# Collinearity in the electrostatics of a dihydrogen bond

## Statement

Let a contact M–H···H–X carry the fixed point charges $+q_1,-q_1,+q_2,-q_2$ in this order, with $q_1,q_2>0$. The bond lengths are $l_1$ (M–H) and $l_2$ (H–X), and the H···H gap is $d$. The energy $U$ counts the interaction between the two bonds in vacuum and is zero at infinite separation. With $k=q_1q_2/(4\pi\varepsilon_0)$, the collinear contact has

$$U_0=-kS,\qquad S=\frac1d-\frac1{d+l_1}-\frac1{d+l_2}+\frac1{d+l_1+l_2}.$$

The assumption examined is that the angle M–H···H is 180°. Let it be $180^\circ-\theta$ instead, while H···H–X stays straight and $d,l_1,l_2$ stay fixed. With $\theta$ in radians, the energy becomes

$$U(\theta)=U_0+\frac{k\,l_1\theta^2}{2}\left[\frac{d}{(d+l_1)^3}-\frac{d+l_2}{(d+l_1+l_2)^3}\right]+O(\theta^4).$$

Relative to the collinear attraction, the first correction is

$$\frac{\Delta U}{|U_0|}=\kappa\,\frac{\theta^2}{2},\qquad \kappa=\frac{l_1}{S}\left[\frac{d}{(d+l_1)^3}-\frac{d+l_2}{(d+l_1+l_2)^3}\right].$$

The charges cancel from this ratio. For $d\ge l_1/2$, $0<\kappa<1$, so a small bend weakens the attraction. As $d\to\infty$ at fixed bond lengths, $\kappa\to1$.

## Where the assumption enters

Of the four charge pairs, H···H and H···X have the separations $d$ and $d+l_2$ at any $\theta$. Collinearity enters through the two pairs that contain M, whose separations it sets to $d+l_1$ and $d+l_1+l_2$.

It also underlies the point-dipole form. Let $R=d+(l_1+l_2)/2$ join the bond midpoints. Pairing the terms of $S$ gives

$$S=\frac{2R\,l_1l_2}{\left[R^2-\frac{(l_1+l_2)^2}{4}\right]\left[R^2-\frac{(l_1-l_2)^2}{4}\right]}.$$

With $\mu_i=q_il_i$, expansion in $1/R$ yields

$$U_0=-\frac{2\mu_1\mu_2}{4\pi\varepsilon_0R^3}\left[1+\frac{l_1^2+l_2^2}{2R^2}+O(R^{-4})\right].$$

The bracket corrects for the finite length of the dipoles and leaves their alignment untouched.

## Proof of the bending correction

Put the hydrogen of M–H at the origin and the other bond on the positive $x$ axis. Then M lies at $(-l_1\cos\theta,\;l_1\sin\theta)$. Its distance to a charge at $x=D$ is

$$r(D,\theta)=\sqrt{D^2+l_1^2+2l_1D\cos\theta}.$$

The energy for any bend is therefore

$$U(\theta)=-k\left[\frac1d-\frac1{d+l_2}-\frac1{r(d,\theta)}+\frac1{r(d+l_2,\theta)}\right].$$

Inserting $\cos\theta=1-\theta^2/2+O(\theta^4)$ gives

$$\frac1{r(D,\theta)}=\frac1{D+l_1}+\frac{l_1D}{2(D+l_1)^3}\theta^2+O(\theta^4).$$

Use of this expansion at $D=d$ and $D=d+l_2$ proves the stated correction.

For the bounds on $\kappa$, define

$$g(D)=\frac{D}{(D+l_1)^3},\qquad h(D)=\frac1{D(D+l_1)}.$$

Since $S=l_1[h(d)-h(d+l_2)]$,

$$\kappa=\frac{g(d)-g(d+l_2)}{h(d)-h(d+l_2)}.$$

The derivatives are

$$-g'(D)=\frac{2D-l_1}{(D+l_1)^4},\qquad -h'(D)=\frac{2D+l_1}{D^2(D+l_1)^2}.$$

For $D>l_1/2$, the first is positive. It is also smaller than the second, because its numerator is smaller and its denominator larger. Integration from $d$ to $d+l_2$ gives $0<\kappa<1$. As $d\to\infty$, both differences approach $2l_2/d^3$, hence $\kappa\to1$.

## Size in a model B–H···H–N contact

For solid ammonia borane, take one isolated B–H···H–N contact as a model. Its assumed parameters are $q_1=0.2\,e$, $q_2=0.3\,e$, $l_1=1.2$ Å, $l_2=1.0$ Å and $d=2.0$ Å. They give $U_0=-79.7$ meV and $\kappa=0.267$.

The table compares the first correction with the full change $U(\theta)-U_0$ at three assumed bends.

| Bend $\theta$ | First correction / meV | Share of $\lvert U_0\rvert$ / % | Full change / meV |
|---|---|---|---|
| 15° | 0.730 | 0.916 | 0.737 |
| 45° | 6.57 | 8.24 | 7.17 |
| 75° | 18.2 | 22.9 | 23.6 |

At 75°, the first correction supplies 77.2 % of the full change; the higher orders supply the rest and weaken the attraction further.

The far-field value $\kappa=1$ would put the first correction at 85.7 % of $|U_0|$ for the same bend, instead of 22.9 %. It thus overstates the quadratic bending penalty of this model by a factor of 3.74. These energies belong to the isolated model contact; a crystal energy would require a sum over all its charge pairs.

The limit $\kappa\to1$ for $d\to\infty$ is illustrated by plotting $\kappa$ against the gap $d$, with the bond lengths fixed at $l_1=1.2$ Å and $l_2=1.0$ Å. The coefficient rises with $d$ over the whole range shown and comes close to 1 only at gaps much longer than the bonds. At the model gap of 2.0 Å it is still far below this limit.

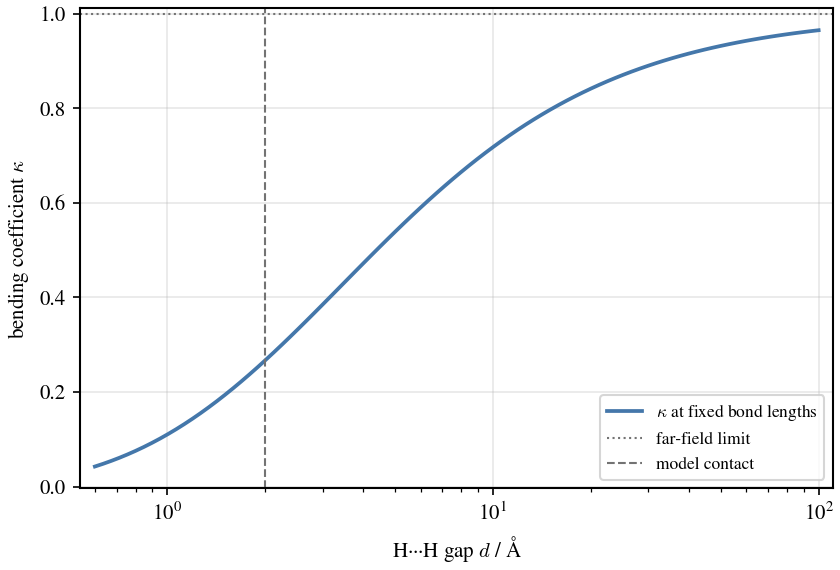

